# Nodal rings of inverted bands: contacts, splitting and Berry phase $\pi$

## Setting and conventions

**Model.** A simple cubic crystal of the antiperovskite nitride type, formula Cu$_3$PdN, reduced by assumption to one $s$-like and one $p_z$-like orbital per cell, both on the same inversion centre. All results in numbers are the model's.

**Symmetry.** $P$ is inversion and $T$ time reversal. Spin-orbit coupling is absent, so $T$ acts on each spin component as complex conjugation of real orbitals, and $(PT)^2=+1$. $PT$ leaves $\mathbf k$ unchanged.

**Basis.** Multiply the odd orbital by $i$. Both basis states are then unchanged by $PT$, so $PT=K$ (complex conjugation) and $P=\sigma_z$. Symmetry under $PT$ reads $H(\mathbf k)=H(\mathbf k)^*$: the Bloch matrix is real symmetric. For two bands

$$H=d_0+d_1\sigma_x+d_3\sigma_z,\qquad E_\pm=d_0\pm\sqrt{d_1^2+d_3^2}.$$

**Berry phase.** $\gamma=i\oint\langle u|\nabla_{\mathbf k}u\rangle\cdot d\mathbf k$ modulo $2\pi$, with $u$ single-valued on the loop. $H$ is smooth and periodic in $\mathbf k$.

**Claim.** Under the premises listed for each route, and in Route B for contact curves whose small encircling loops have $\gamma=\pi$:

1. contacts form closed curves in the Brillouin torus;
2. a sufficiently small $PT$-symmetric perturbation cannot remove them;
3. the splitting grows linearly with small distance from the curve;
4. a loop that bounds a disc pierced an odd number of times by the curves has $\gamma=\pi$.

**Model functions.** Let $(x,y,z)=a(\mathbf k-\mathbf k_R)$, with $\mathbf k_R$ the zone corner and $a$ the lattice constant. Take $d_0=0$ and

$$d_1=A\sin z,\qquad d_3=B(3-\cos x-\cos y-\cos z)-M,\qquad 0<M<2B,\quad A>0.$$

At an inversion-symmetric momentum with $m$ coordinates equal to $\pi$ and the rest zero, $d_3=2mB-M$. It is negative at the corner ($m=0$) and positive at the other seven: the bands are inverted at the corner.

## Route A: zeros of two functions

**Curves.** $E_+=E_-$ requires $d_1=d_3=0$: two equations for three components of $\mathbf k$. Premise: $\nabla d_1$ and $\nabla d_3$ are linearly independent at every contact. By the implicit function theorem the contacts near any one of them form a smooth arc. The full set is closed in a compact torus and has no end points, so it is a finite union of closed curves.

**Persistence.** A $PT$-symmetric perturbation adds no $\sigma_y$ term. It changes $(d_1,d_3)$ to $(d_1+\varepsilon w_1,\,d_3+\varepsilon w_3)$ with smooth real $w_i$. In the plane normal to the curve let $J$ be the $2\times2$ matrix with rows $\nabla d_1,\nabla d_3$. Since $\det J\neq0$, the implicit function theorem continues each contact to small $\varepsilon$, displaced by

$$\delta\mathbf q=-\varepsilon J^{-1}\begin{pmatrix}w_1\\w_3\end{pmatrix}+O(\varepsilon^2).$$

The curve is compact, so one bound on $\varepsilon$ serves all its points. The curve moves and stays closed.

**Splitting.** For a displacement $\mathbf q$ in the normal plane, Taylor expansion gives

$$E_+-E_-=2|J\mathbf q|+O(q^2).$$

$J$ is invertible, so $|J\mathbf q|$ lies between $s_{\min}q$ and $s_{\max}q$, where $s_{\min}>0$ and $s_{\max}$ are the singular values of $J$. The splitting is linear in every normal direction, with a slope that may depend on direction.

**Berry phase.** Away from contacts write $d_1=d\sin\theta$, $d_3=d\cos\theta$, $d>0$. The lower state is

$$u_-=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.$$

If $\theta$ advances by $2\pi w$ around the loop, $u_-$ acquires $(-1)^w$. The state $\tilde u=e^{i\theta/2}u_-$ is single-valued, and $\langle\tilde u|\partial_\theta\tilde u\rangle=i/2$. Therefore

$$\gamma=i\cdot\frac i2\cdot2\pi w=-\pi w\equiv\pi w\pmod{2\pi}.$$

On a small circle around the curve $(d_1,d_3)\simeq J\mathbf q$, so $w=\pm1$ and $\gamma=\pi$. For a larger loop, take a disc bounded by it and pierced transversally $\nu$ times. The winding on the boundary is the sum of the windings around the punctures, a sum of $\nu$ terms $\pm1$. Hence $w\equiv\nu$ modulo 2, and $\gamma=\pi$ for odd $\nu$. $\square$

## Route B: parallel transport and parities

This route allows any number of bands. Contacts are between bands $n$ and $n+1$; a loop is called gapped if these bands do not touch on it. All orbitals sit on one inversion centre, with odd ones multiplied by $i$, so $PT=K$ and $P$ is a constant real diagonal matrix.

**Quantisation.** Let the columns of $U(\mathbf k)$ be a real orthonormal frame of the lowest $n$ bands, carried along a gapped loop by $U^{\mathsf T}dU=0$. It returns as $UO$ with $O$ real orthogonal. The total Berry phase of these bands obeys $e^{i\gamma}=\det O=\pm1$. This sign

- is constant while the loop or $H$ is deformed without closing the gap, being continuous and discrete;
- is $+1$ for a loop that shrinks to a point through gapped momenta;
- multiplies when loops are joined.

**Sign from parities.** Let $\mathbf a,\mathbf b$ be two inversion-symmetric momenta. Follow a path $c$ from $\mathbf a$ to $\mathbf b$, then return along its inverted image $-c$; the loop closes modulo reciprocal vectors. At the two ends $PU=UX$, where $\det X=\xi$ is the product of the $n$ parities. On the return the frame $PU(\mathbf k)$ at $-\mathbf k$ is also parallel, because $P$ is constant. Matching at $\mathbf b$ selects $PU(\mathbf k)X_b^{-1}$, which arrives at $\mathbf a$ as $U(\mathbf a)X_aX_b^{-1}$. Hence

$$e^{i\gamma}=\xi_a\xi_b.$$

**Inversion forces a contact.** In the model $n=1$ and $\xi=-\operatorname{sgn}d_3$: $+1$ at the corner, $-1$ at the other seven momenta. In the plane $y=0$ compare two lines along $z$:

| line | momenta $(x,z)$ | $e^{i\gamma}$ |
|---|---|---|
| $C_1$, $x=0$ | $(0,0)$, $(0,\pi)$ | $-1$ |
| $C_2$, $x=\pi$ | $(\pi,0)$, $(\pi,\pi)$ | $+1$ |

Were the strip between them gapped, $C_1$ could be deformed into $C_2$ and the signs would agree. They differ, so the strip holds contacts. If these are isolated in the strip, the signs of small loops around them multiply to $-1$: an odd number of them have $\gamma=\pi$.

**Closed curves and linking loops.** Premise: the contact set is a finite union of disjoint smooth arcs or closed curves. Consider one whose small encircling loops have $\gamma=\pi$; by deformation the value is the same all along it. Suppose it ended. A small sphere around the end would meet the contact set at one point. A loop on the sphere around that point has sign $-1$, yet it shrinks across the rest of the sphere, which is gapped, and so has sign $+1$. The contradiction excludes ends, so the curve is closed. A loop bounding a disc pierced transversally $\nu$ times by such curves, with no other contacts on the disc, has sign $(-1)^\nu$, hence $\gamma=\pi$ for odd $\nu$.

**Persistence.** Let $\Delta$ be the smallest gap on a contractible loop with $\gamma=\pi$. Add a real symmetric $V(\mathbf k)$ whose operator norm stays below $\Delta/2$. By Weyl's inequality each level moves by less than $\Delta/2$, so the loop stays gapped as $V$ is switched on, and $\gamma=\pi$ stays. Every disc bounded by the loop must still contain a contact, since otherwise the loop would shrink to a point with sign $+1$.

**Splitting.** Let no third band touch the pair at the contact. On a small disc normal to the curve, a smooth real frame of the pair gives a real symmetric $2\times2$ matrix. Let its traceless part be $h=h_p+O(q^{p+1})$, where $h_p$ is homogeneous of degree $p\ge1$ and nonzero for $\mathbf q\ne0$. On a sufficiently small circle the sign is that of $h_p$, and the bands below the pair contribute $+1$. Carry real eigenvectors $u_\mp(\varphi)$ continuously around the circle.

- *Even $p$:* $h_p(-\mathbf q)=h_p(\mathbf q)$, so $u_-(\varphi+\pi)=s\,u_-(\varphi)$ with constant $s=\pm1$. A full turn gives $s^2=+1$.
- *Odd $p$:* $h_p(-\mathbf q)=-h_p(\mathbf q)$, so the half-turn exchanges the states. Continuity preserves the frame's orientation: $u_-(\varphi+\pi)=s\,u_+(\varphi)$ and $u_+(\varphi+\pi)=-s\,u_-(\varphi)$. A full turn gives $-s^2=-1$.

Thus $\gamma=\pi$ requires odd $p$. With the premise $p<3$ it follows that $p=1$, and the splitting is $q\,g(\varphi)+O(q^2)$ with $g>0$. $\square$

## The ring in numbers

Assumed parameters: $a=$ 0.4 nm, $B=$ 1.0 eV, $M=$ 0.4 eV, $A=$ 0.5 eV.

**Position.** $d_1=0$ gives $z=0$ or $z=\pi$. On $z=\pi$, $d_3\ge2B-M>0$. On $z=0$ the contacts satisfy

$$\cos x+\cos y=2-M/B,$$

one ring around the corner. It crosses $y=0$, $x>0$ at $x_0=\arccos(1-M/B)=$ 0.927, a distance 2.32 nm$^{-1}$ from the corner.

**Slopes.** At that crossing the splitting per unit distance is $2Aa=$ 0.400 eV nm along $z$ and $2Ba\sin x_0=$ 0.640 eV nm along $x$. For a displacement of length 0.05 nm$^{-1}$ with equal positive $x$ and $z$ components, the linear law gives 26.7 meV; diagonalising $H$ gives 27.0 meV.

$q$, the length of this displacement, is varied in the plot of the splitting, with the direction held fixed and $a=$ 0.4 nm, $B=$ 1.0 eV, $M=$ 0.4 eV and $A=$ 0.5 eV. The splitting from diagonalising $H$ follows the linear law close to the ring and rises above it as $q$ grows.

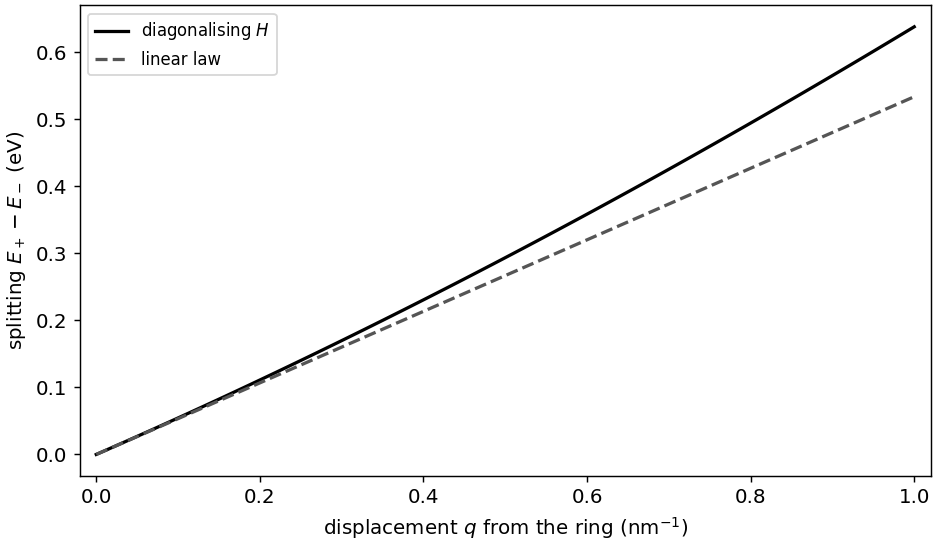

**Perturbation.** Add $\lambda\sigma_x$ with assumed $\lambda=$ 0.05 eV. It breaks $P$ and keeps $PT$. The ring moves to $z_*=-\arcsin(\lambda/A)=$ −0.100 and now crosses $y=0$ at $x_*=\arccos(2-\cos z_*-M/B)=$ 0.921.

Route B foresees the survival from a loop alone. On the circle of radius 0.5 around $(x_0,0)$ in the $(x,z)$ plane the smallest unperturbed gap is $\Delta=$ 0.451 eV, and $\lambda<\Delta/2$.

## What each route assumes

**Both:** $PT$ symmetry with $(PT)^2=+1$, no spin-orbit coupling, and $H$ smooth in $\mathbf k$.

**Route A:**

- a two-band Hamiltonian;
- independent gradients of $d_1$ and $d_3$ at every contact;
- for persistence, a smooth perturbation scaled by a small $\varepsilon$.

It needs neither $P$ alone nor a band inversion. It yields the displacement and the slopes.

**Route B:**

- $P$ and $T$ separately, and orbitals on one inversion centre, for the parity formula; the other steps use $PT$ alone;
- a contact set made of disjoint smooth curves, also after the perturbation if closed curves are to be concluded there;
- for closed curves, linking loops, persistence and splitting, contact curves whose small encircling loops have $\gamma=\pi$;
- for the splitting, no third band at the contact and a nonvanishing leading term of degree below three.

It admits any number of bands, derives the existence of contacts from parities, and bounds the perturbation by a gap on a loop. Linearity follows from the phase, without assuming independent gradients.